# Lifting B by its own height

The supercell run for the A/B interface is done. A and B are model crystals, with a model potential for the cell. The bulk band edges are each measured from that crystal's own mean potential, so the valence offset isn't plotted anywhere. It needs both panels.

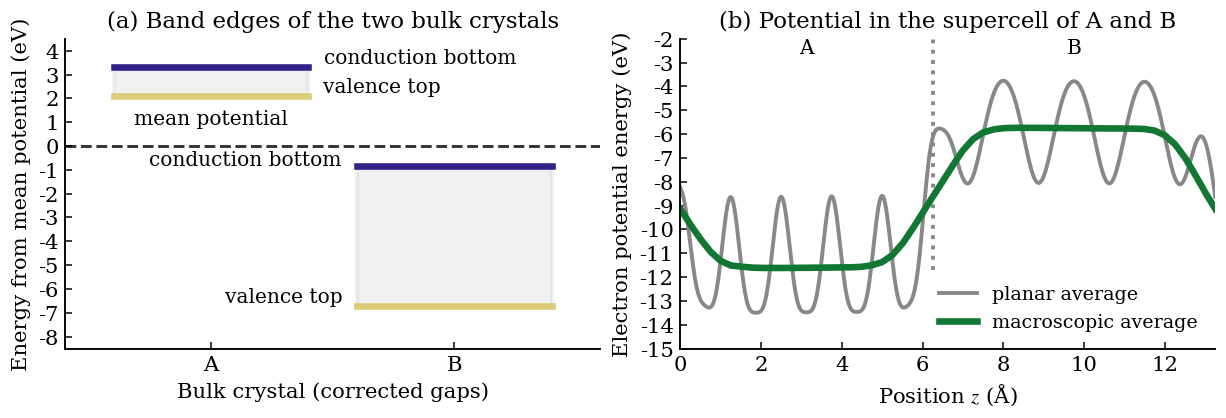

Read the green curve in (b) at the middle of A and at the middle of B. Mid-region is the right place: the two interfaces carry small opposite charges, which tilt the plateaus by just under 0.1 eV across each region. Now compare that step with the height of the grey box for B in (a). To within my reading, they're the same length.

That gives the offset almost without arithmetic. Putting B on A's energy scale means raising its box by the green step, which here is its own height. B's valence top therefore lands where its conduction bottom is drawn now. So the valence offset is already in (a), as the vertical distance from B's dark blue edge up to A's yellow edge:

$$\Delta E_v = E_v(\mathrm{A}) - E_v(\mathrm{B}) \approx 3\ \text{eV}$$

B's conduction bottom rises to about 5.0 eV on the same scale, and A's lies at 3.3 eV:

$$\Delta E_c = E_c(\mathrm{B}) - E_c(\mathrm{A}) \approx 5.0 - 3.3 = 1.7\ \text{eV}$$

Two boxes that share no energy in (a) end up nested, with A's gap inside B's: type I.

**Is the match of step and gap physics or luck?** If the line-up were tied to B's gap, the two should move together. The gap correction tests this. It widens B's gap from the semi-local 4.04 eV to 5.86 eV but leaves the line-up alone, since that is a ground-state quantity. Quick sum: $5.86 - 4.04 = 1.82$ eV. With the semi-local gap, the raised box would overshoot its old top by 1.8 eV. So it's luck.

There is a more general reason too. The mean potential inside a crystal depends on the pseudopotentials. Exchange B's for a set that raises its mean by $\delta$, with the same physical bands: the green step grows by $\delta$, B's edges in (a) sink by $\delta$, and its gap stays put. The match is gone, but the offsets are unchanged. Only the sum of step and bulk edge means anything, so both have to come from the same pseudopotentials.

**Margin.** With the bulk edges fixed, every eV taken off the step comes straight off $\Delta E_c$. The step would have to shrink by 1.7 eV before B's conduction bottom dropped below A's and the junction became staggered. On the axis of (b) that is nearly two tick intervals, far more than my reading error on the green plateaus. Type I stands for these band edges.